Forward fourth-order factorisation of the real-time propagator

1. Premises and conventions

I consider one particle of constant mass m in d dimensions, with Hamiltonian

H = T + V,  T = −(ħ²/2m)∇²,

where V acts by multiplication with a real, time-independent function V(x). I assume that this function is smooth and that it and each of its derivatives are bounded. States ψ are smooth and fall off, with all their derivatives, faster than any power of |x|. The norm ‖ψ‖ is the L² norm, the commutator is [X,Y] = XY − YX, and in a product of operators the rightmost acts first.

I cut a time t > 0 into N steps of length ε = t/N and abbreviate

λ = −iε/ħ,  so that λ² = −ε²/ħ².  (1)

The evolution over one step is exp(λH). An exponential of V is a multiplication in position space and an exponential of T is a multiplication in momentum space, so I look for an approximation to exp(λH) built from factors of these two kinds. I call such a product of order q if it differs from exp(λH) by O(ε^(q+1)). I call it forward if each exponent is λ times a positive number times either T or a potential. My aim is a forward product of order four.

Since T is unbounded, I have to say what the symbol O means. I do the algebra with formal power series in λ. Under the premises, each product below, applied to ψ, is a smooth function of ε whose Taylor coefficients are those of the formal series. If two products have the same series through λ^q, Taylor's theorem bounds the norm of their difference on ψ by a constant times ε^(q+1). This is the meaning of O(ε^(q+1)) for a product. In section 7 I determine how the constant depends on ψ.

Two double commutators will recur, and I name them:

A = [T,[T,V]],  B = [V,[T,V]].  (2)

Antisymmetry of the inner bracket gives [V,[V,T]] = −B.

2. A symmetric product has an odd logarithm

Let S(λ) be a product of exponentials that reads the same from both ends, and let each exponent be an odd function of λ. Changing the sign of λ turns each factor into its inverse. Because the sequence is symmetric, these inverses also stand in reverse order, so in S(λ)S(−λ) they cancel pair by pair from the middle outwards:

S(λ)S(−λ) = 1.

Since S(0) = 1, there is a unique formal series Z(λ) without constant term such that S(λ) = exp Z(λ). The inverse of S(λ) has the logarithm −Z(λ), and uniqueness gives Z(−λ) = −Z(λ). Therefore

S(λ) = exp(λZ₁ + λ³Z₃ + O(λ⁵)).  (3)

For a symmetric product I thus have two conditions to meet. If Z₁ = H, the product is of order two. If also Z₃ = 0, it is of order four, because the logarithm has no term in λ⁴.

3. Three factors

I need Z₃ for the product exp(λX/2) exp(λY) exp(λX/2) with arbitrary operators X and Y. The term linear in λ gives Z₁ = X + Y. Multiplying the three exponential series and sorting by the power of Y, I find the coefficient of λ³ to be

X³/6 + (X²Y + 2XYX + YX²)/8 + (XY² + Y²X)/4 + Y³/6.

By (3) the same coefficient equals Z₃ + (X + Y)³/6, where

(X + Y)³ = X³ + X²Y + XYX + YX² + XY² + YXY + Y²X + Y³.

On subtracting, the pure cubes cancel. The words X²Y and YX² are left with 1/8 − 1/6 = −1/24, the words XYX, XY² and Y²X with 1/4 − 1/6 = 1/12, and the word YXY with −1/6. Hence

Z₃ = −(X²Y − 2XYX + YX²)/24 + (Y²X − 2YXY + XY²)/12.

Each bracket is an expanded double commutator, and I have

exp(λX/2) exp(λY) exp(λX/2)
 = exp( λ(X + Y) − λ³[X,[X,Y]]/24 + λ³[Y,[Y,X]]/12 + O(λ⁵) ).  (4)

The derivation used no property of X or Y. I may therefore insert for Y a series in λ². Its correction of order λ² then contributes at order λ³ through the linear term of (4), and at order λ⁵ through the commutators.

4. Five factors

Now I take the symmetric product

S(λ) = exp(aλV) exp(λT/2) exp(bλV) exp(λT/2) exp(aλV),  2a + b = 1.  (5)

The constraint on the real weights a and b makes Z₁ = H. I apply (4) twice, from the inside out.

For the three inner factors X = T and Y = bV. Then [X,[X,Y]] = bA and [Y,[Y,X]] = b²[V,[V,T]] = −b²B. The inner product is therefore exp(λY′) with

Y′ = T + bV − λ²(bA/24 + b²B/12) + O(λ⁴).

For the outer step I put X = 2aV and use Y′ in place of Y. In the commutators I may replace Y′ by T + bV, by the last remark of section 3. As V commutes with itself, [T + bV, X] = 2a[T,V], and so

[X,[X, T + bV]] = −4a²B,
[T + bV,[T + bV, X]] = 2a(A + bB).

By (4) these add a²B/6 + a(A + bB)/6 to the cubic term. Together with the inner contribution this gives

ln S(λ) = λH + λ³(αA + βB) + O(λ⁵),  (6)

with α = a/6 − b/24 and β = a²/6 + ab/6 − b²/12. Eliminating b = 1 − 2a, I obtain

α = (6a − 1)/24,  β = −(6a² − 6a + 1)/12.  (7)

Two members of this family will be needed. The choice a = 1/2 gives b = 0 and the three-factor product

S₂ = exp(λV/2) exp(λT) exp(λV/2),

with α = 1/12 and β = 1/24. The coefficient α vanishes at the single value a = 1/6, where b = 2/3. I call this product S₀. It is forward, and (7) gives β = −1/72, so

ln S₀ = λH − λ³B/72 + O(λ⁵).  (8)

No value of a removes both commutators.

5. More forward factors cannot remove both A and B

Before changing the form of the factors, I show that adding more of them does not help. Take any number M of potential factors, with real weights w₁, …, w_M that do not depend on V, and place them at fractions 0 ≤ s₁ ≤ … ≤ s_M ≤ 1 of the step:

P = exp((1 − s_M)λT) exp(w_M λV) … exp((s₂ − s₁)λT) exp(w₁λV) exp(s₁λT).

The ordering of the s_k says that no kinetic factor runs backwards. Every forward product of T and V whose kinetic weights add up to 1 has this form, symmetric or not. I pass to the interaction picture with

V_s = exp(−sλT) V exp(sλT) = V − sλ[T,V] + s²λ²A/2 + O(λ³).

Splitting each kinetic factor into its two exponentials, I get

P = exp(λT) exp(w_M λV_{s_M}) … exp(w₁λV_{s₁}).

By the Baker–Campbell–Hausdorff formula, the logarithm Ω of the product that follows exp(λT) is

Ω = λ Σ_k w_k V_{s_k} + (λ²/2) Σ_{k>l} w_k w_l [V_{s_k}, V_{s_l}] + higher commutators.

From the expansion of V_s I find [V_s, V_{s′}] = (s − s′)λB + O(λ²). Each higher commutator carries at least three explicit powers of λ and contains a bracket of this kind, so it is O(λ⁴). Thus

Ω = λμ₀V − λ²μ₁[T,V] + (λ³/2)(μ₂A + νB) + O(λ⁴),  (9)

μ_j = Σ_k w_k s_k^j,  ν = Σ_{k>l} w_k w_l (s_k − s_l).

For comparison, the operator exp(−sλT) exp(sλH) equals 1 at s = 0, and its derivative with respect to s is λV_s times itself. Its logarithm at s = 1 is given by the Magnus expansion, which is (9) with the sums replaced by integrals over the unit interval. The values to be matched are therefore

μ₀ = 1,  μ₁ = 1/2,  μ₂ = 1/3,  ν = ∫₀¹ ds ∫₀^s ds′ (s − s′) = 1/6.

Weights that are to serve for every V must match these four separately: the terms belong to different powers of λ, except for A and B, of which the first is linear and the second quadratic in V.

Suppose that the first three conditions hold. Let G(s) be the sum of the weights w_k with s_k ≤ s. With all integrals running from 0 to 1,

∫G ds = Σ_k w_k(1 − s_k) = 1/2,
∫sG ds = Σ_k w_k(1 − s_k²)/2 = 1/3.

Because the s_k are ordered, s_k − s_l for k > l is the length of the interval s_l ≤ s < s_k. At a given s, the pairs whose interval contains s have total weight G(s)[1 − G(s)]. Hence

ν = ∫G(1 − G) ds = 1/2 − ∫G² ds.

I now define Δ = ∫(G − s)² ds. Expanding the square gives Δ = ∫G² ds − 2/3 + 1/3, and eliminating ∫G² ds leaves ν = 1/6 − Δ. Inserting this in (9), I arrive at

P − exp(λH) = −(Δ/2)λ³B + O(λ⁴).  (10)

G is a step function with finitely many steps, so it cannot coincide with s on any interval, and Δ > 0. No forward product of T and V, with weights independent of V, is of order higher than two. Once the other conditions are met, a negative multiple of λ³B remains.

This also gives me a second derivation of (8). For S₀ the weights 1/6, 2/3, 1/6 sit at s = 0, 1/2, 1 and satisfy the first three conditions. G equals 1/6 on the first half of the interval and 5/6 on the second. The halves contribute equally to Δ, so

Δ = 2[(1/3)³ + (1/6)³]/3 = 1/36,

and −Δ/2 = −1/72, as before.

6. The remaining commutator is a potential

I now use the form of T. The product rule gives

[T,V]ψ = −(ħ²/2m)[(∇²V)ψ + 2∇V·∇ψ].

The first term is a multiplication and commutes with V. For the second I need

V ∇V·∇ψ − ∇V·∇(Vψ) = −|∇V|²ψ.

Therefore

B = [V,[T,V]] = (ħ²/m)|∇V|².  (11)

So B is multiplication by the squared force, times ħ²/m. It vanishes identically if and only if V is constant. The same rule, applied twice in one dimension with primes for derivatives, gives

Aψ = (ħ²/2m)²(ψV⁗ + 4ψ′V‴ + 4ψ″V″),

which is a differential operator. This is my reason for spending the free weight a on α: the term that is left can be put into a potential factor.

In the middle factor of S₀ I accordingly replace V by

U = V + κλ²B,

with a number κ still to be fixed. The exponent (2/3)λU is odd in λ and the product remains symmetric, so (3) still applies. By the last remark of section 3, the added piece enters the logarithm as (2/3)κλ³B through the linear term, while its commutators with the other exponents start at λ⁵. Equation (8) becomes

ln S = λH + λ³(2κ/3 − 1/72)B + O(λ⁵).

The cubic term vanishes for κ = 1/48. The logarithm then agrees with λH through λ⁴, and so the exponentials agree through λ⁴ as well. To return to real time I use (1) and (11), which give λ²B = −ε²|∇V|²/m. Planck's constant cancels, and the minus sign is the square of −i. The result is the Suzuki–Chin factorisation:

exp(−iεH/ħ) = S₄ + O(ε⁵),

S₄ = exp(−iεV/6ħ) exp(−iεT/2ħ) exp(−2iεU/3ħ) exp(−iεT/2ħ) exp(−iεV/6ħ),  (12)

U = V − ε²|∇V|²/(48m).  (13)

The five weights 1/6, 1/2, 2/3, 1/2, 1/6 are positive. This does not contradict (10), because U is not a multiple of V: the added term supplies the piece +λ³B/72 that S₀ lacks. The force belonging to U is −∇V + ε²∇|∇V|²/(48m), so the correction to the force is a gradient of its own square.

7. From one step to a finite time

U is real, so each factor in (12) is unitary and S₄ preserves the norm for every ε. U is even in ε, so S₄(−ε) is the inverse of S₄(ε).

To add up the errors I need the constant in the one-step remainder. Five derivatives with respect to ε bring down at most five factors T, that is, at most ten spatial derivatives. The other operators that appear multiply by functions with bounded derivatives, and the kinetic exponentials preserve Sobolev norms. For ε below any fixed value, the remainder is thus bounded by a constant times ε⁵ times the Sobolev norm of ψ of order ten. Choose an energy E₁ greater than the supremum of |V|. By elliptic regularity, for a potential obeying my premises that Sobolev norm is equivalent to ‖(H + E₁)⁵ψ‖. Hence

‖(S₄ − exp(λH))ψ‖ ≤ Cε⁵‖(H + E₁)⁵ψ‖,  (14)

with C independent of ψ and ε.

For any unitary S, the following sum telescopes:

S^N − exp(NλH) = Σ_{k=0}^{N−1} S^(N−1−k) [S − exp(λH)] exp(kλH).  (15)

I apply it to ψ with S = S₄ and use the triangle inequality. The powers of S₄ on the left do not change norms. The factor exp(kλH) on the right is unitary and commutes with H, so the right side of (14) is the same for all N terms. With Nε = t,

‖S₄^N ψ − exp(−itH/ħ)ψ‖ ≤ C t ε⁴‖(H + E₁)⁵ψ‖.  (16)

At fixed t the error is thus O(N⁻⁴).

For a normalised eigenstate φ with energy E₀, the factor exp(kλH) in (15) is a phase, and all N terms have the same norm. For any of my products I then have

‖S^N φ − exp(−itE₀/ħ)φ‖ ≤ Nδ,  δ = ‖Sφ − exp(−iεE₀/ħ)φ‖.  (17)

A single step therefore gives a bound, with no unknown constant, for a run of any length.

8. The path integral

Each kinetic factor in (12) is a free evolution over the time ε/2. Its kernel follows from the Fresnel integral over momentum:

⟨x|exp(−iεT/2ħ)|x′⟩ = (m/(iπħε))^(d/2) exp(im|x − x′|²/(ħε)),

where I take √i = exp(iπ/4). The product S₄^N contains 2N such factors. I insert a position integral between each one and the next, and label the points x₀, x₁, …, x_{2N}, so that x_j belongs to the time jε/2. The potential factors are diagonal in position. Those with V act at the even points and those with U at the odd points. The kernel of S₄^N is then

K_N(x_{2N}, x₀) = (m/(iπħε))^(Nd) ∫ dx₁ … dx_{2N−1} exp(iW/ħ),  (18)

W = Σ_{j=1}^{2N} m|x_j − x_{j−1}|²/ε
 − ε Σ_{k=0}^{N−1} [(1/6)V(x_{2k}) + (2/3)V(x_{2k+1}) + (1/6)V(x_{2k+2})]
 + (ε³/72m) Σ_{k=0}^{N−1} |∇V(x_{2k+1})|².  (19)

The last coefficient is the product of −2ε/3 and −ε²/(48m). I understand the oscillatory integrals as the successive action of the unitary factors on a state, and (16) is the sense in which K_N converges to the propagator.

The first sum in W is the kinetic action of a path that is straight between neighbouring points. The second is Simpson's rule for −∫V dt along that path. The third is the force-gradient term, evaluated at the midpoint of each step. Since the kinetic weights are positive, the points follow one another in time and lie within the interval from 0 to t.

9. A check of the sign and the coefficient

I test (19) on a uniform force f in one dimension, V = −fx. This potential is unbounded, so I do not appeal to (16). Instead I evaluate the Gaussian integral directly. For one step from x′ to x, I write the midpoint as x₁ = (x + x′)/2 + η. Then

W = m(x − x′)²/(2ε) + εf(x + x′)/2 + 2mη²/ε + 2εfη/3 + ε³f²/(72m).

Completing the square,

2mη²/ε + 2εfη/3 = (2m/ε)[η + ε²f/(6m)]² − ε³f²/(18m).

The integral over η gives the factor (iπħε/2m)^(1/2). Since −1/18 + 1/72 = −1/24, I am left with

K₁ = (m/(2πiħε))^(1/2) exp(iW₁/ħ),

W₁ = m(x − x′)²/(2ε) + εf(x + x′)/2 − γf²ε³/m,  γ = 1/24.

To see whether this value of γ is right, I leave γ open and insert K₁ in the Schrödinger equation, with ε as the time. The derivative of the prefactor cancels the term containing ∂²W₁/∂x² = m/ε. What remains is the condition

0 = ∂W₁/∂ε + (∂W₁/∂x)²/(2m) − fx = (1/8 − 3γ)f²ε²/m.

It requires γ = 1/24. As K₁ also tends to the delta function for ε → 0, one step of (12) reproduces the propagator of a uniform force for every ε. Without the gradient term I would have had γ = 1/18, which violates the condition.

10. Numerical illustration: an electron in a Gaussian dot

As a model of an InGaAs dot I take a spherical well in three dimensions,

V(r) = −V₀ exp(−r²/2σ²),

with an assumed constant effective mass m = 0.05 mₑ, an assumed depth V₀ = 250 meV and an assumed width σ = 10 nm. The results below are those of this model. The potential meets the premises of section 1. Its curvature at the centre defines a frequency ω by ω² = V₀/(mσ²), which gives ħω = 61.7 meV and 1/ω = 10.7 fs. Equation (13) becomes

U(r) = −V₀ exp(−r²/2σ²) − [ε²V₀²r²/(48mσ⁴)] exp(−r²/σ²).

The function r² exp(−r²/σ²) peaks at r = σ, so the correction is largest there, with magnitude (ωε)²V₀ exp(−1)/48. For ε = 1 fs this is 0.0168 meV.

Each factor in (12) preserves spherical symmetry. For a spherically symmetric state I write ψ = u(r)/(r√(4π)), and T acts on u as −(ħ²/2m)d²/dr², with u(0) = 0. I impose u(R) = 0 at R = 40 nm and represent u on n = 23 points r_j = jR/(n + 1), with j = 1, …, n. The matrix

Q_jk = (2/(n + 1))^(1/2) sin(πjk/(n + 1))

is symmetric and is its own inverse. It transforms to the sine waves, in which T is diagonal with entries ħ²π²k²/(2mR²), k = 1, …, n. The potentials V and U are diagonal on the points. Every factor is therefore a diagonal matrix of phases, placed between two matrices Q in the kinetic case.

Diagonalising H on this grid gives a ground state φ with energy E₀ = −165 meV. I derived (11) for the differential operator, so I check it for the matrices. The vectors [V,[T,V]]φ and (ħ²/m)|∇V|²φ differ in norm by a fraction 2 × 10⁻⁹ of the latter.

I now apply one step of each of the products S₂, S₀ and S₄ to φ and compute the error δ defined in (17):

ε = 4 fs:  δ(S₂) = 0.00674,  δ(S₀) = 7.59 × 10⁻⁴,  δ(S₄) = 3.16 × 10⁻⁵
ε = 2 fs:  δ(S₂) = 8.44 × 10⁻⁴,  δ(S₀) = 9.36 × 10⁻⁵,  δ(S₄) = 1.02 × 10⁻⁶
ε = 1 fs:  δ(S₂) = 1.06 × 10⁻⁴,  δ(S₀) = 1.17 × 10⁻⁵,  δ(S₄) = 3.21 × 10⁻⁸

By (6), the one-step errors of S₂ and S₀ start at ε³, and by (12) that of S₄ starts at ε⁵. Halving a small step should divide them by 8, 8 and 32. Between the last two rows they fall by 8.00, 8.03 and 31.8, each within a tenth of the predicted factor.

Equations (8) and (11) also predict the size of the error of S₀. Its leading term is

δ(S₀) ≈ ε³‖ |∇V|²φ ‖/(72mħ),

which at ε = 1 fs is 1.17 × 10⁻⁵, against 1.17 × 10⁻⁵ in the table. Reversing the sign of the gradient term in (13) would change the coefficient of λ³B from zero to −1/36, twice its value in (8). With that reversed sign I compute an error of 2.00 times δ(S₀) at the same step. With the sign given in (13), the error is smaller than δ(S₀) by a factor of 364, although S₄ and S₀ contain the same two kinetic factors.

On logarithmic axes the errors of S₂ and S₀ fall along parallel lines of slope 3, while that of S₄ follows a line of slope 5, so the gain from the gradient term grows as the step shrinks. The points are the tabulated one-step errors δ for the ground state of the dot, plotted against ε. The line for S₀ is the predicted leading term, with no adjusted constant; those for S₂ and S₄ are the powers ε³ and ε⁵ drawn through the points at ε = 1 fs.

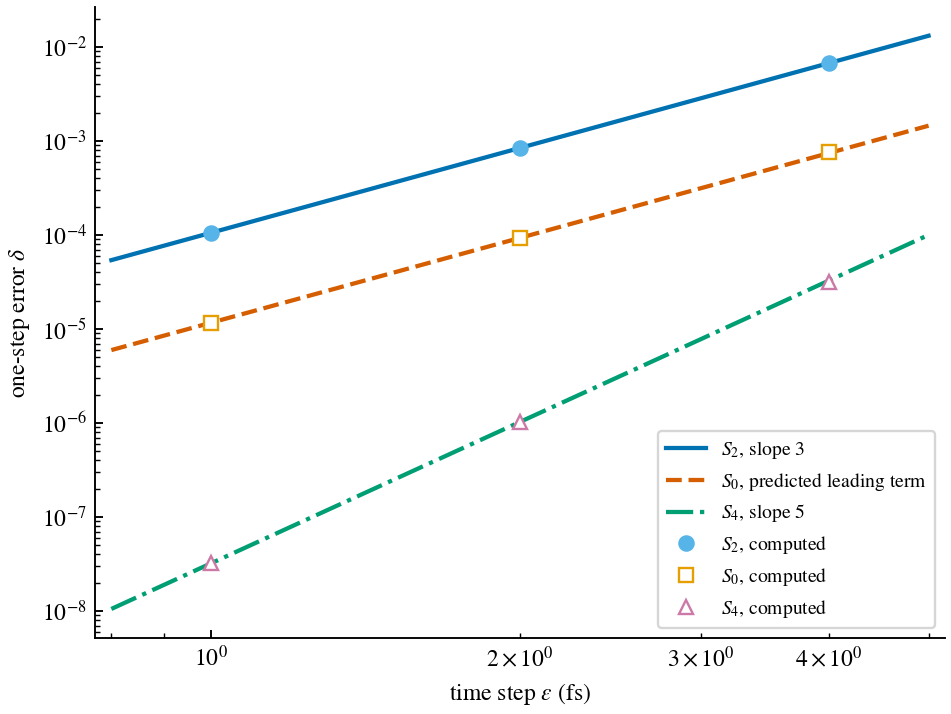

Finally I follow the ground state for t = 1000 fs with ε = 1 fs, which takes N = 1000 steps. By (17), the state produced by the forward factorisation (12) differs in norm from exp(−itE₀/ħ)φ by at most Nδ(S₄) = 3.21 × 10⁻⁵.